# Quantum relaxation of nuclear-spin isomers: margin comments

Under the premises of comment 2, the ortho fraction of a gas of molecules with two equivalent protons approaches its stationary value exponentially, at the rate

$$\gamma=\sum_{a,b}\frac{2\Gamma\,|V_{ab}|^2}{\Gamma^2+\omega_{ab}^2}\,(W_a+W_b).\tag{1}$$

### 1. Beside the symbols: what is summed, and in which units

The index $a$ runs over ortho states (total proton spin $I=1$) and $b$ over para states ($I=0$). Both label single states, so the projections of rotation and nuclear spin are summed and no degeneracy factor appears in (1).

The mixing Hamiltonian is written $\hbar V$ and the gap is $\omega_{ab}=(E_a-E_b)/\hbar$, which makes $V_{ab}$ and $\omega_{ab}$ angular frequencies. $\Gamma$ is the decay rate of an ortho–para element of the density matrix. Angular momenta are measured in units of $\hbar$.

The Boltzmann factors at temperature $T$ are normalised within each species:

$$W_a=\frac{e^{-E_a/k_BT}}{Z_o},\qquad W_b=\frac{e^{-E_b/k_BT}}{Z_p},\qquad \sum_aW_a=\sum_bW_b=1.\tag{2}$$

The fractions of molecules in the two species are $x_o$ and $x_p=1-x_o$.

### 2. Beside the result: its premises

**Molecule.** The model of H₂O is a rigid planar rotor with a twofold axis, a spinless central nucleus and two equivalent protons. Its electronic and vibrational state is totally symmetric. Its Hamiltonian is $H_{\rm rot}+\hbar V$, where $H_{\rm rot}$ does not act on spin and $V$ has no elements within either species.

**Collisions.** Collisions are instantaneous, independent events of rate $\Gamma=\kappa n$. Here $n=p/k_BT$ is the number density of an ideal gas at pressure $p$, and $\kappa$ depends neither on the molecular state nor on $x_o$. A collision preserves the probability of each species, erases the coherence between the species, and leaves each in the distribution (2). There are no walls.

**Weak mixing.** Let $v^2$ be the largest sum of $|V_{ab}|^2$ over the partners of a single state, among the states whose mixing is retained. We require $v\ll\Gamma$ and consider times $t\gg1/\Gamma$ after the gas is prepared.

### 3. Beside "ortho and para": why the spin fixes the rotational levels

Take the body axis $z$ along the twofold axis, $x$ in the molecular plane and $y$ normal to it. With rotational constants $A>B>C$ in frequency units,

$$H_{\rm rot}=h\,(AJ_x^2+BJ_z^2+CJ_y^2).$$

We use the basis $|JKM\rangle=\sqrt{(2J+1)/8\pi^2}\,D^{J*}_{MK}$, where $D^J$ is a Wigner rotation matrix, $K$ is the projection on $z$ and $M$ the projection on the laboratory axis. Define $f_J(K,K')=\sqrt{J(J+1)-KK'}$. The phases are such that $\langle K\pm1|J_x|K\rangle=\tfrac12f_J(K,K\pm1)$, and the nonzero elements of the symmetric matrix $H_{\rm rot}$ are

$$\begin{aligned}\langle K|H_{\rm rot}|K\rangle/h&=\tfrac12(A+C)\,[J(J+1)-K^2]+BK^2,\\ \langle K+2|H_{\rm rot}|K\rangle/h&=\tfrac14(A-C)\,f_J(K,K+1)\,f_J(K+1,K+2).\end{aligned}\tag{3}$$

Even and odd $K$ therefore form separate blocks.

Exchanging the protons turns the body frame by $\pi$ about $z$, which multiplies the rotational function by $(-1)^K$. The spin triplet is symmetric under the exchange and the singlet is antisymmetric. The Pauli principle requires the product to change sign, so odd $K$ belongs to ortho and even $K$ to para. Conversion must change the rotational state together with the spin state.

### 4. Beside "hyperfine mixing": which part of the spin–rotation term converts

The spin–rotation interaction of protons $k=1,2$ is

$$H_{\rm sr}=\frac h2\sum_{k}\sum_{\alpha,\beta}\chi^{(k)}_{\alpha\beta}\,(I_{k\alpha}J_\beta+J_\beta I_{k\alpha}),\qquad I_{k\alpha}=\mathbf e_\alpha\cdot\mathbf I_k,$$

where $\mathbf e_\alpha$ are the unit vectors of the body axes. Reflection in the molecular plane reverses the $x$ and $z$ components of an axial vector and keeps the $y$ component. The tensor elements that couple $y$ to $x$ or $z$ therefore vanish. The twofold rotation carries one proton into the other and reverses $x$ but not $z$. The two tensors thus have equal diagonal elements and opposite $xz$ and $zx$ elements.

The diagonal elements multiply $\mathbf I_1+\mathbf I_2$. This operator commutes with the square of the total spin and cannot convert, and the model sets these elements to zero. The off-diagonal elements multiply $\boldsymbol\Delta=\mathbf I_1-\mathbf I_2$, which is odd under exchange and so connects singlet with triplet. The model takes $\chi^{(1)}_{xz}=\chi^{(1)}_{zx}=\chi>0$, giving

$$V=2\pi\chi\,\boldsymbol\Delta\cdot\mathbf R,\qquad \mathbf R=\mathbf e_xJ_z+\mathbf e_zJ_x.\tag{4}$$

The symmetrisation has dropped out because the commutators $[J_z,\mathbf e_x]=-i\mathbf e_y$ and $[J_x,\mathbf e_z]=i\mathbf e_y$ cancel.

### 5. Beside $|V_{ab}|^2$: the sum over projections

Let $F=X,Y,Z$ denote the laboratory axes. Acting on the singlet, $\Delta_Z$ gives the normalised triplet state of zero projection. Since the singlet is isotropic, the three operators $\Delta_F$ generate from it an orthonormal basis of the triplet. In that basis $V_{ab}$ is $2\pi\chi$ times a rotational matrix element of $R_F$, and the sum over triplet states becomes a sum over the components of $\mathbf R$.

In spherical laboratory components $m$, the body axes are

$$(\mathbf e_z)_m=D^{1*}_{m0},\qquad(\mathbf e_x)_m=\frac{D^{1*}_{m,-1}-D^{1*}_{m,1}}{\sqrt2}.$$

The integral of three rotation matrices gives, with Clebsch–Gordan coefficients in the Condon–Shortley convention,

$$\langle JKM|D^{1*}_{mq}|J'K'M'\rangle=\sqrt{\frac{2J'+1}{2J+1}}\;\langle J'M'\,1m|JM\rangle\,\langle J'K'\,1q|JK\rangle.$$

The squares of the first coefficient, summed over $M$, $M'$ and $m$, add up to $2J+1$. Take an ortho level $J$ with real expansion coefficients $u_K$ and a para level $J'$ with real coefficients $w_{K'}$. The sum over all their projections is then

$$\sum|V_{ab}|^2=(2\pi\chi)^2s,\qquad s=(2J'+1)\Big(\sum_{K,K'}u_K\,t_{KK'}\,w_{K'}\Big)^2.\tag{5}$$

The two terms of $\mathbf R$ give, for $q=K-K'=\pm1$,

$$t_{KK'}=-\frac{qK'}{\sqrt2}\,\langle J'K'\,1q|JK\rangle+\frac12f_{J'}(K,K')\,\langle J'K\,10|JK\rangle,\tag{6}$$

and $t_{KK'}=0$ for other $q$. The coefficients impose $|J-J'|\le1$.

Because $\mathbf e_x$ and $\mathbf e_z$ are orthonormal, $\mathbf R^\dagger\cdot\mathbf R=J_x^2+J_z^2$. Completeness then gives a sum rule for a level $J$ of either species:

$$\sum_{\rm partners}s=(2J+1)\,\langle J_x^2+J_z^2\rangle.\tag{7}$$

The same identity gives $v\le2\pi\chi\sqrt{J(J+1)}$, with $J$ the highest value retained.

### 6. Beside "interrupted by collisions": the kinetic equation

Let $\hat W_o$ and $\hat W_p$ be the diagonal density matrices with entries (2). In a time $dt$ a fraction $\Gamma\,dt$ of the molecules collides, and its density matrix $\rho$ is replaced by $x_o\hat W_o+x_p\hat W_p$. Adding the free evolution gives

$$\dot\rho=-i\,[H_{\rm rot}/\hbar+V,\rho]+\Gamma\,(x_o\hat W_o+x_p\hat W_p-\rho).\tag{8}$$

Take the trace over the ortho states. The collision term gives $\Gamma(x_o-x_o)=0$, and the commutator with $H_{\rm rot}$ has no diagonal elements. What remains is

$$\dot x_o=-i\sum_{a,b}(V_{ab}\rho_{ba}-\rho_{ab}V_{ba})=-2\,\mathrm{Im}\sum_{a,b}V_{ba}\,\rho_{ab}.\tag{9}$$

The whole conversion is thus carried by the coherences $\rho_{ab}$. Their equation is the ortho–para block of (8):

$$\dot\rho_{ab}=-(\Gamma+i\omega_{ab})\rho_{ab}+i\sum_{a'}\rho_{aa'}V_{a'b}-i\sum_{b'}V_{ab'}\rho_{b'b}.\tag{10}$$

Its first term shows that the collision rate of this model is the decoherence rate defined in comment 1.

### 7. Beside "each species stays thermal": closing the equations

Write the ortho block as $\rho_{aa'}=x_oW_a\delta_{aa'}+\sigma_{aa'}$, and the para block likewise. With $\omega_{aa'}=(E_a-E_{a'})/\hbar$, equation (8) gives

$$\dot\sigma_{aa'}=-(\Gamma+i\omega_{aa'})\sigma_{aa'}-i\sum_b(V_{ab}\rho_{ba'}-\rho_{ab}V_{ba'})-\dot x_oW_a\delta_{aa'}.$$

The initial values of $\sigma$ and $\rho_{ab}$ decay as $e^{-\Gamma t}$. Afterwards each quantity is set by its source and by a denominator whose modulus is at least $\Gamma$. By (10), the coherences are at most of order $v/\Gamma$. Every source of $\sigma$ is a product of $V$ with a coherence, so $\sigma$ is at most of order $v^2/\Gamma^2$. It enters (10) at third order in $V$ and (9) at fourth order, and we drop it in a second-order calculation.

Equation (10) then separates into one equation for each pair. For $t\gg1/\Gamma$ its solution is

$$\rho_{ab}(t)=iV_{ab}\int_0^t d\tau\;e^{-(\Gamma+i\omega_{ab})\tau}\,\big[x_o(t-\tau)W_a-x_p(t-\tau)W_b\big].$$

The kernel has a memory of length $1/\Gamma$. By (9), the fractions change during that time by at most an amount of order $v^2/\Gamma^2$. To the same accuracy as before they can be taken at time $t$, and the upper limit can be sent to infinity:

$$\rho_{ab}=\frac{iV_{ab}}{\Gamma+i\omega_{ab}}\,(x_oW_a-x_pW_b).$$

Insert this in (9) and use $\mathrm{Im}\,[i/(\Gamma+i\omega)]=\Gamma/(\Gamma^2+\omega^2)$. The result is

$$\dot x_o=-\sum_{a,b}k_{ab}\,(x_oW_a-x_pW_b),\qquad k_{ab}=\frac{2\Gamma|V_{ab}|^2}{\Gamma^2+\omega_{ab}^2}.\tag{11}$$

### 8. Beside $W_a+W_b$: why a difference becomes a sum

Define the one-way rates

$$k_{o\to p}=\sum_{a,b}k_{ab}W_a,\qquad k_{p\to o}=\sum_{a,b}k_{ab}W_b.$$

With $x_p=1-x_o$, equation (11) reads $\dot x_o=-(k_{o\to p}+k_{p\to o})\,x_o+k_{p\to o}$. Its solution is

$$x_o(t)=x_\infty+[x_o(t_0)-x_\infty]\,e^{-\gamma(t-t_0)},\qquad\gamma=k_{o\to p}+k_{p\to o},\qquad x_\infty=\frac{k_{p\to o}}{\gamma},$$

for any starting time $t_0\gg1/\Gamma$. This $\gamma$ is (1). The weights add because an excess of ortho molecules is an equal deficit of para molecules: it raises the forward flow and lowers the return flow.

Since $k_{ab}\le2|V_{ab}|^2/\Gamma$ and each set of weights sums to one, $\gamma\le4v^2/\Gamma$. Hence $\gamma\ll\Gamma$, consistent with the slow change used in comment 7.

### 9. Beside "stationary": is the end point thermal?

Equation (2) gives $W_b=W_a\,(Z_o/Z_p)\,e^{\hbar\omega_{ab}/k_BT}$. The stationary ratio is therefore

$$\frac{x_\infty}{1-x_\infty}=\frac{k_{p\to o}}{k_{o\to p}}=\frac{Z_o}{Z_p}\,\frac{\sum k_{ab}W_a\,e^{\hbar\omega_{ab}/k_BT}}{\sum k_{ab}W_a}.\tag{12}$$

Thermal equilibrium requires the ratio $Z_o/Z_p$. The extra factor arises because instantaneous collisions give the same $k_{ab}$ in both directions. It tends to one when $\hbar|\omega_{ab}|\ll k_BT$ for the pairs that carry the rate. Under this further condition, (1) describes the approach to thermal equilibrium.

### 10. Beside the factor 2: one free flight

After a collision, an ortho molecule is in state $a$ with probability $W_a$. First-order perturbation theory gives the probability of finding it in $b$ after a free flight of duration $t$:

$$P_{ab}(t)=\Big|V_{ba}\int_0^te^{-i\omega_{ab}t'}dt'\Big|^2=\frac{4|V_{ab}|^2}{\omega_{ab}^2}\sin^2\frac{\omega_{ab}t}{2}.$$

Independent collisions give flight times distributed as $\Gamma e^{-\Gamma t}$, so the mean probability per flight is

$$\int_0^\infty\Gamma e^{-\Gamma t}P_{ab}(t)\,dt=\frac{2|V_{ab}|^2}{\omega_{ab}^2}\Big(1-\frac{\Gamma^2}{\Gamma^2+\omega_{ab}^2}\Big)=\frac{2|V_{ab}|^2}{\Gamma^2+\omega_{ab}^2}.$$

The next collision preserves this probability and erases the coherence that would have reversed the transfer. Multiplying by $\Gamma$ flights per unit time reproduces $k_{ab}$.

### 11. Beside "second order": two states without expansion

Keep one ortho and one para state, so that $W_a=W_b=1$, and take their coupling $V$ real. Put $\zeta=x_o-x_p$ and $\rho_{ab}=\xi+i\eta$. Equations (9) and (10) become

$$\dot\zeta=-4\eta V,\qquad\dot\xi=-\Gamma\xi+\omega\eta,\qquad\dot\eta=V\zeta-\omega\xi-\Gamma\eta.$$

A solution proportional to $e^{-\lambda t}$ requires

$$\lambda\,[(\Gamma-\lambda)^2+\omega^2]=4(\Gamma-\lambda)V^2.$$

Iterating from $\lambda=0$ gives the slow root

$$\lambda=\frac{4\Gamma V^2}{\Gamma^2+\omega^2}\left[1+\frac{4(\Gamma^2-\omega^2)V^2}{(\Gamma^2+\omega^2)^2}+O(V^4)\right].$$

The prefactor is (1) for this system. The first relative correction is no larger in magnitude than $4|V|^2/(\Gamma^2+\omega^2)$.

### 12. Beside "linear, then inverse in pressure": which gap is meant

At fixed temperature the pressure enters (1) through $\Gamma=\kappa p/k_BT$. The derivative of $\Gamma/(\Gamma^2+\omega^2)$ with respect to $\Gamma$ is $(\omega^2-\Gamma^2)/(\Gamma^2+\omega^2)^2$. Each pair therefore has its own maximum, at $\Gamma=|\omega_{ab}|$, where $k_{ab}=|V_{ab}|^2/|\omega_{ab}|$.

If $v\ll\Gamma\ll|\omega_{ab}|$ for every coupled pair,

$$\gamma\simeq2\Gamma\sum_{a,b}\frac{|V_{ab}|^2}{\omega_{ab}^2}\,(W_a+W_b)\;\propto\;p.\tag{13}$$

Here a flight spans many oscillations of $P_{ab}$. The transfer per flight is $2|V_{ab}|^2/\omega_{ab}^2$, and the number of flights per unit time grows as $p$.

If $\Gamma\gg|\omega_{ab}|$ for every coupled pair,

$$\gamma\simeq\frac2\Gamma\sum_{a,b}|V_{ab}|^2\,(W_a+W_b)\;\propto\;\frac1p.$$

Here a flight ends while $P_{ab}\simeq|V_{ab}|^2t^2$. The transfer per flight, $2|V_{ab}|^2/\Gamma^2$, falls faster than the number of flights grows. When $\Gamma$ lies between the smallest and the largest gap, rising and falling terms coexist and the full sum (1) applies.

### 13. Beside the numbers: a model of water vapour

The assumed parameters of the model are $A$ = 840 GHz, $B$ = 440 GHz, $C$ = 280 GHz, $\chi$ = 40 kHz and $\kappa$ = 10⁻⁹ cm³/s. The vapour is at $T$ = 300 K and $p$ = 1000 Pa. Mixing is retained among the levels with $J\le2$. All results below are those of this model.

**Levels.** Omit $M$ and write $\lvert J,K,\pm\rangle=(\lvert J,K\rangle\pm\lvert J,-K\rangle)/\sqrt2$. These combinations diagonalise (3), except that $\lvert2,0\rangle$ and $\lvert2,2,+\rangle$ remain coupled. Their block has diagonal elements $3(A+C)$ and $A+4{B}+C$, and off-diagonal element $\sqrt3\,(A-C)$. It is diagonalised by an angle $\theta$ between $0$ and $\pi/2$, with

$$Q=\sqrt{(A+C-2B)^2+3(A-C)^2},\qquad\cos2\theta=\frac{A+C-2B}{Q}.$$

The assumed constants give $\theta$ = 0.664 rad. In the labels $J_{K_aK_c}$, $K_a$ is the magnitude of the projection on $x$ in the limit $B\to C$, and $K_c$ that on $y$ in the limit $B\to A$.

| Level | Species | State | $E/h$ |
|---|---|---|---|
| $0_{00}$ | para | $\lvert0,0\rangle$ | $0$ |
| $1_{01}$ | ortho | $\lvert1,1,-\rangle$ | $B+C$ |
| $1_{11}$ | para | $\lvert1,0\rangle$ | $A+C$ |
| $1_{10}$ | ortho | $\lvert1,1,+\rangle$ | $A+B$ |
| $2_{02}$ | para | $\cos\theta\,\lvert2,2,+\rangle-\sin\theta\,\lvert2,0\rangle$ | $2(A+B+C)-Q$ |
| $2_{12}$ | ortho | $\lvert2,1,-\rangle$ | $A+B+4{C}$ |
| $2_{11}$ | para | $\lvert2,2,-\rangle$ | $A+4{B}+C$ |
| $2_{21}$ | ortho | $\lvert2,1,+\rangle$ | $4{A}+B+C$ |
| $2_{20}$ | para | $\sin\theta\,\lvert2,2,+\rangle+\cos\theta\,\lvert2,0\rangle$ | $2(A+B+C)+Q$ |

**Strengths.** Equation (6) vanishes for $J'=0$, so the lowest para level is not mixed. For the other levels it gives:

- $(J,J')=(1,1)$ and $(2,1)$: $t_{10}=1/2$.
- $(J,J')=(1,2)$: $t_{10}=-3/(2\sqrt5)$ and $t_{12}=\sqrt{3/10}$.
- $(J,J')=(2,2)$: $t_{10}=1/2$ and $t_{12}=\sqrt{3/2}$.

Reversing the signs of both $K$ and $K'$ multiplies $t_{KK'}$ by $(-1)^{J'+1-J}$. Counting $K=0$ states as $+$, levels of equal $J$ therefore couple when their signs differ, and levels of unequal $J$ when their signs agree. Eight pairs remain. For $1_{01}$ and $1_{11}$, for example, the amplitude in (5) is $(\tfrac12+\tfrac12)/\sqrt2$, so $s=3/2$.

**Weights.** All rotational levels count in the partition functions. We evaluate them in the classical limit $hA\ll k_BT$; here $hA/k_BT$ = 0.134. In that limit even and odd $K$ share the rotor sum $Z_{\rm cl}=\sqrt{\pi(k_BT/h)^3/ABC}$ equally. Including the spin degeneracies, $Z_p=Z_{\rm cl}/2$ = 43.1 and $Z_o=3Z_{\rm cl}/2$ = 129.

**Rate.** The collision rate is $\Gamma$ = 2.41 × 10⁸ s⁻¹. The bound of comment 5 gives $v/\Gamma\le$ 0.0025, so the mixing is weak. By (1) and (5), a pair of levels contributes $2\Gamma(2\pi\chi)^2s\,(W_a+W_b)/(\Gamma^2+\omega_{ab}^2)$. With $\varphi=\theta+\pi/6$, the contributions are:

| Ortho | Para | $s$ | $\omega_{ab}/2\pi$ (GHz) | $W_a+W_b$ | Contribution (s⁻¹) |
|---|---|---|---|---|---|
| $1_{01}$ | $1_{11}$ | $3/2$ | -400.0 | 0.0263 | 1.91 × 10⁻⁷ |
| $1_{01}$ | $2_{11}$ | $3/2$ | -2160.0 | 0.0216 | 5.35 × 10⁻⁹ |
| $1_{10}$ | $2_{02}$ | $6\sin^2\varphi$ | -840.8 | 0.0229 | 1.29 × 10⁻⁷ |
| $1_{10}$ | $2_{20}$ | $6\cos^2\varphi$ | -2839.2 | 0.0183 | 1.47 × 10⁻⁹ |
| $2_{12}$ | $2_{02}$ | $10\cos^2\varphi$ | 279.2 | 0.0218 | 3.02 × 10⁻⁷ |
| $2_{12}$ | $2_{20}$ | $10\sin^2\varphi$ | -1719.2 | 0.0173 | 3.89 × 10⁻⁸ |
| $2_{21}$ | $1_{11}$ | $3/2$ | 2960.0 | 0.0234 | 3.10 × 10⁻⁹ |
| $2_{21}$ | $2_{11}$ | $15/2$ | 1200.0 | 0.0187 | 7.52 × 10⁻⁸ |

The table contains all partners of the $J=1$ levels. Their strengths add up to 3, 3 and 6 for $1_{01}$, $1_{11}$ and $1_{10}$. This agrees with (7), since $\langle J_x^2+J_z^2\rangle$ is 1, 1 and 2 in these levels.

The eight pairs give $\gamma$ = 7.46 × 10⁻⁷ s⁻¹, or a conversion time $1/\gamma$ = 1.34 × 10⁶ s. The two pairs with the smallest gaps supply 66 % of this rate. The stationary ortho-to-para ratio (12) is 2.94, against $Z_o/Z_p=3$. Every term of (1) is non-negative, so the eight-pair rate is a lower bound on the rate of the same rotor with higher levels mixed as well.

The ratio of $\Gamma$ to the smallest of the eight gaps is 1.4 × 10⁻⁴. The linear law (13) therefore applies to the eight pairs, with the slope $\gamma/p$ = 7.46 × 10⁻¹⁰ s⁻¹ Pa⁻¹.

At what pressure would the linear law give way to the inverse one? The plot shows the eight-pair rate and its two limits from comment 12 at $T$ = 300 K with $\kappa$ fixed, the ideal-gas model being continued formally to pressures at which real water is no longer a vapour. The pair with the smallest gap peaks at $p$ = 7.3 × 10⁶ Pa, while the sum passes through a broad maximum and approaches the $1/p$ law only beyond 7.7 × 10⁷ Pa, where $\Gamma$ reaches the largest gap.

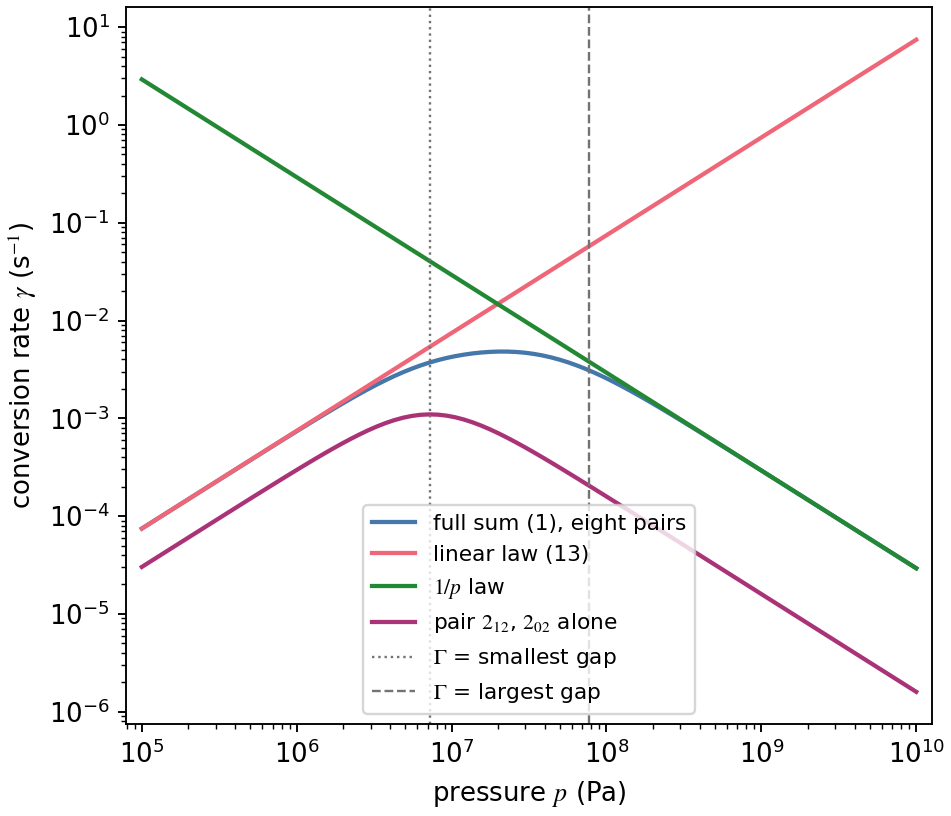

